Newns–Anderson model: projected density of states of an adsorbate level

An adsorbate orbital |a⟩ with energy εₐ couples to substrate states |k⟩ with energies εₖ. The problems below derive how the orbital is spread over energy:

ρₐ(E) = (1/π) Δ(E) / {[E − εₐ − Λ(E)]² + Δ(E)²}

Δ(E) = π Σₖ |Vₐₖ|² δ(E − εₖ)
Λ(E) = (1/π) P∫ Δ(x) dx / (E − x)

P marks the principal value. The conventions hold for the whole page:

- The states |a⟩ and |k⟩ are orthonormal and together complete.
- The Hamiltonian is a one-electron operator, H = εₐ|a⟩⟨a| + Σₖ εₖ|k⟩⟨k| + Σₖ (Vₐₖ|a⟩⟨k| + Vₐₖ*|k⟩⟨a|).
- ρₐ counts states per energy for one spin direction.
- The resolvent is G(z) = (z − H)⁻¹ with Im z > 0, and Gₐₐ = ⟨a|G|a⟩.

PROBLEM 1. Eliminate the substrate

Show that Gₐₐ(z) = 1/[z − εₐ − S(z)] with S(z) = Σₖ |Vₐₖ|²/(z − εₖ).

Solution

Take two kinds of matrix element of (z − H)G = 1. Between ⟨a| and |a⟩:

(z − εₐ) Gₐₐ − Σₖ Vₐₖ Gₖₐ = 1

Between ⟨k| and |a⟩:

(z − εₖ) Gₖₐ − Vₐₖ* Gₐₐ = 0

Since Im z > 0 and εₖ is real, z − εₖ is not zero. The second equation gives Gₖₐ = Vₐₖ* Gₐₐ/(z − εₖ). Put this into the first:

[z − εₐ − Σₖ |Vₐₖ|²/(z − εₖ)] Gₐₐ = 1

The bracket has the imaginary part Im z · [1 + Σₖ |Vₐₖ|²/|z − εₖ|²], which is positive. Division by it is therefore allowed, and the claim follows. The whole substrate now enters through one function, the self-energy S(z).

PROBLEM 2. Read the density of states from the resolvent

Let |n⟩ be the normalised eigenstates of H with energies Eₙ, and define ρₐ(E) = Σₙ |⟨a|n⟩|² δ(E − Eₙ).

(a) Show that ρₐ(E) = −(1/π) Im Gₐₐ(E + iη) for η → 0 from above.
(b) For a discrete, nondegenerate eigenstate with |⟨a|n⟩|² > 0, whose energy differs from every εₖ, show that |⟨a|n⟩|² = 1/[1 − S′(Eₙ)].

Solution

(a) In the eigenbasis,

Gₐₐ(z) = Σₙ |⟨a|n⟩|²/(z − Eₙ)

With z = E + iη, each term contributes

−(1/π) Im 1/(E − Eₙ + iη) = (1/π) η/[(E − Eₙ)² + η²]

This function of E has unit area for every η > 0. As η → 0 it vanishes at every E ≠ Eₙ, so it tends to δ(E − Eₙ). The sum becomes ρₐ(E).

(b) The expansion in (a) shows that |⟨a|n⟩|² is the residue of Gₐₐ at z = Eₙ. By Problem 1 the pole sits where Eₙ = εₐ + S(Eₙ). Near it,

z − εₐ − S(z) ≈ (z − Eₙ)[1 − S′(Eₙ)]

so the residue is 1/[1 − S′(Eₙ)]. Because S′(E) = −Σₖ |Vₐₖ|²/(E − εₖ)² is not positive, this weight lies between 0 and 1.

PROBLEM 3. Let the substrate become a continuum

Let the εₖ fill a band of finite width so densely that Δ(E) becomes a bounded, piecewise smooth function. Derive ρₐ(E) at energies where Δ is smooth and positive. What happens where Δ vanishes throughout an interval?

Solution

By the definition of Δ, the sum over k turns into an integral:

S(z) = (1/π) ∫ Δ(x) dx/(z − x)

Set z = E + iη and separate the parts:

1/(E − x + iη) = (E − x)/[(E − x)² + η²] − iη/[(E − x)² + η²]

For η → 0 the first part gives the principal value. The second tends to −iπδ(E − x), as in Problem 2. Hence

S(E + i0) = Λ(E) − iΔ(E)

The resolvent becomes Gₐₐ = 1/[E − εₐ − Λ(E) + iΔ(E)]. Multiply numerator and denominator by the complex conjugate of the denominator:

Im Gₐₐ = −Δ(E)/{[E − εₐ − Λ(E)]² + Δ(E)²}

The factor −1/π from Problem 2 gives

ρₐ(E) = (1/π) Δ(E)/{[E − εₐ − Λ(E)]² + Δ(E)²}

The sign of Λ follows from its integrand: substrate states below E contribute positively to Λ(E), and those above E contribute negatively. Each substrate state thus pushes the level away from itself.

Inside an interval where Δ = 0, the self-energy is real and equals Λ. There ρₐ vanishes except at a solution of E = εₐ + Λ(E). Such a solution is a split-off state, and by Problem 2 it adds a delta function of weight Z = 1/[1 − Λ′(E)].

PROBLEM 4. Flat band and the Lorentzian

N substrate states are spread evenly over −B < E < B, each with |Vₐₖ|² = V²/N. Let N → ∞ at fixed V.

(a) Find Δ and Λ.
(b) Let B → ∞ at fixed Δ and find ρₐ.

Solution

(a) The substrate density of states is N/(2B), so inside the band

Δ₀ = π · (V²/N) · N/(2B) = πV²/(2B)

and outside it Δ = 0.

For 0 ≤ E < B, split the band at x = 2E − B. The stretch from 2E − B to B is symmetric about E, so its principal value is zero. What remains is

∫ dx/(E − x) from −B to 2E − B = ln[(B + E)/(B − E)]

For −B < E < 0, the mirror image x → −x leads to the same expression. Outside the band the integrand has no singularity, and direct integration gives ln[(E + B)/(E − B)]. All cases combine into

Λ(E) = (Δ₀/π) ln|(E + B)/(E − B)|

(b) At fixed E the argument of the logarithm tends to 1 as B → ∞, so Λ(E) → 0. Fixed Δ₀ means that V² = 2BΔ₀/π grows in proportion to B. The density becomes

ρₐ(E) = (1/π) Δ₀/[(E − εₐ)² + Δ₀²]

Its maximum 1/(πΔ₀) lies at E = εₐ. It falls to half of that where |E − εₐ| = Δ₀. So Δ₀ is the half-width at half-maximum, and the full width is 2Δ₀. The area between the half-maximum points is (2/π) arctan 1 = 1/2, so half of the orbital's weight lies there.

PROBLEM 5. Account for all the weight at finite B

(a) Show that the flat band of finite B has one split-off state above it and one below, and find their weights.
(b) Use moments of ρₐ to check Δ₀, Λ and these weights together. Take a trial model with assumed εₐ = 0.2 B and assumed Δ₀ = 0.5 B.

Solution

(a) Let f(E) = E − εₐ − Λ(E). Outside the band,

Λ′(E) = (Δ₀/π)[1/(E + B) − 1/(E − B)] = −2BΔ₀/[π(E² − B²)]

This is negative, so f′ = 1 − Λ′ > 1 and f increases. Above the band, f rises from −∞ at the edge, where Λ → +∞, to +∞. Below the band, f rises from −∞ to +∞ at the lower edge, where Λ → −∞. Each side therefore holds one root, E₊ above and E₋ below, with weight

Z± = 1/{1 + 2BΔ₀/[π(E±² − B²)]}

(b) Completeness of the eigenstates gives ∫ Eᵐ ρₐ(E) dE = ⟨a|Hᵐ|a⟩. From the Hamiltonian,

m = 0: 1
m = 1: εₐ
m = 2: εₐ² + Σₖ |Vₐₖ|² = εₐ² + V², with V² = 2BΔ₀/π

In the trial model the roots are E₊ = 1.012 B and E₋ = −1.001 B. The contributions, with energies in units of B, are:

Weight (m = 0)
  band 0.9217, upper state 0.0717, lower state 0.0066
  sum 1.0000, required 1

First moment (m = 1)
  band 0.1340, upper state 0.0726, lower state -0.0066
  sum 0.2000, required 0.2

Second moment (m = 2)
  band 0.2782, upper state 0.0735, lower state 0.0066
  sum 0.3583, required 0.3583

The second moment fixes the factor π in the definition of Δ, because it compares ρₐ with the sum of the squared couplings.

PROBLEM 6. Fill the level

Take the wide-band Lorentzian of Problem 4 and fill all states up to the Fermi energy E_F at zero temperature.

(a) Find the occupation n of the orbital for one spin.
(b) How does n respond when εₐ moves at fixed Δ₀?

Solution

(a) The antiderivative of the Lorentzian is (1/π) arctan[(E − εₐ)/Δ₀]. Its value at −∞ is −1/2. Hence

n = 1/2 − (1/π) arctan[(εₐ − E_F)/Δ₀]

A level at E_F is half filled. A level above E_F still holds charge, because the lower tail of its resonance lies below E_F.

(b) Differentiate:

dn/dεₐ = −(1/π) Δ₀/[(εₐ − E_F)² + Δ₀²] = −ρₐ(E_F)

To first order, lowering the level by s adds ρₐ(E_F)·s electrons per spin. The projected density at the Fermi energy thus measures how readily the orbital takes up charge.

PROBLEM 7. Cs 6s on Ag(111)

Represent a Cs 6s level on a Ag(111) contact surface by the following model. One spatial s orbital has the same εₐ for both spins. It couples to a flat band centred on the Fermi energy, which is the zero of energy. The assumed parameters are a band half-width B = 5 eV, a total coupling V = 1.2 eV and a level energy εₐ = 1.0 eV. States are filled at zero temperature, and the neutral atom counts one electron in the orbital. The numbers found below belong to this model.

(a) Find the width, the peak height, the occupation and the adsorbate charge in the wide-band form.
(b) Repeat the calculation with the finite band and compare.
(c) The level is lowered by an assumed s = 0.1 eV at fixed Δ₀. How much charge flows to the adsorbate in the wide-band form?

Solution

(a) Problem 4 gives Δ₀ = πV²/(2B) = 0.452 eV, so the full width at half-maximum is 2Δ₀ = 0.905 eV. The peak height is 1/(πΔ₀) = 0.704 states per eV and spin. At the Fermi energy the density is

ρₐ(0) = (1/π) Δ₀/(εₐ² + Δ₀²) = 0.120 states per eV and spin

Problem 6 gives n = 0.135 per spin. The two spins together hold 2n = 0.270 electrons, and the adsorbate charge is 1 − 2n = 0.730 elementary charges. The charge is positive: the atom has given up part of its electron to the metal.

(b) With finite B, the density is

ρₐ(E) = (1/π) Δ₀/{[E − εₐ − Λ(E)]² + Δ₀²}, Λ(E) = (Δ₀/π) ln[(B + E)/(B − E)]

The main resonance peaks where E = εₐ + Λ(E), and its half-maximum points satisfy E − εₐ − Λ(E) = ±Δ₀. These equations are solved numerically near εₐ.

The occupation is the integral of ρₐ from −B to 0 plus the weight Z₋ of the split-off state below the band. To find that state, write E₋ = −B coth u with u > 0. Then (E₋ + B)/(E₋ − B) = exp(−2u), so Λ(E₋) = −2Δ₀u/π, and the root condition reads

coth u + εₐ/B = 2Δ₀u/(πB)

Since E₋² − B² = B²/sinh²u, the weight is Z₋ = 1/[1 + 2Δ₀ sinh²u/(πB)] = 5.6 × 10⁻¹⁷.

Peak position
  wide band 1.000 eV, finite band 1.062 eV

Full width at half-maximum
  wide band 0.905 eV, finite band 0.963 eV

Occupation per spin
  wide band 0.1352, finite band 0.1176

Adsorbate charge in elementary charges
  wide band 0.7295, finite band 0.7649

The finite band moves the peak upwards and broadens it. For 0 < E < B more of the band lies below E than above it, so Λ is positive there and pushes the level up. Λ also rises with E, so a larger step in E is needed to change E − εₐ − Λ(E) by Δ₀. At the Fermi energy Λ(0) = 0 by symmetry, and both forms give the same ρₐ(0).

The plot below shows ρₐ(E) around the resonance in both forms, for B = 5 eV, V = 1.2 eV and εₐ = 1.0 eV. The two peaks are equally high, but the finite-band peak lies at higher energy and is wider at half maximum.

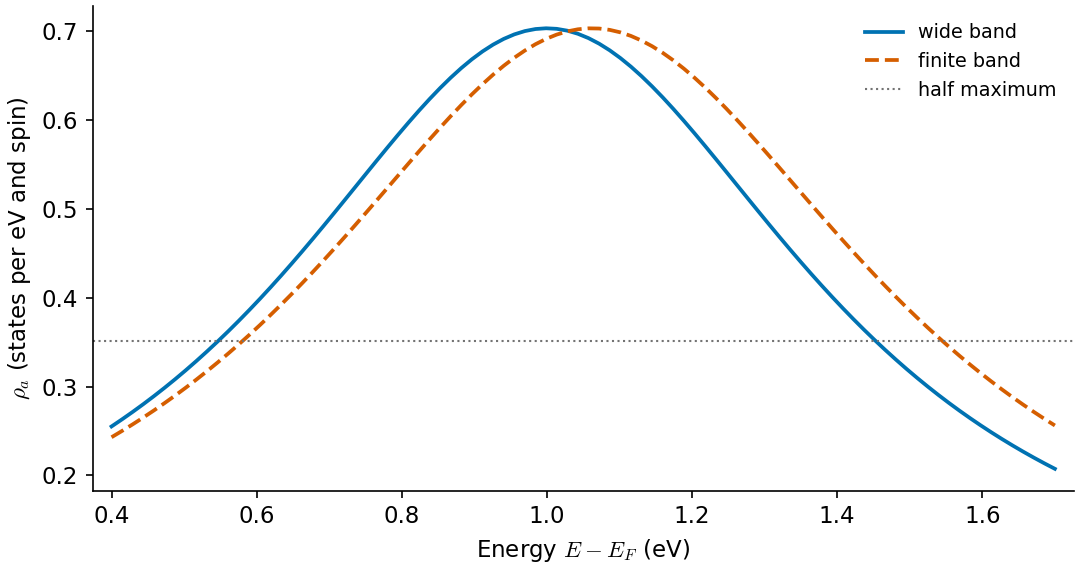

(c) The first-order result of Problem 6, taken for both spins, is 2ρₐ(0)s = 0.0239 electrons. The full arctangent gives

2[n(εₐ − s) − n(εₐ)] = 0.0261 electrons

The full result is larger, because ρₐ(0) itself grows as the level approaches the Fermi energy from above.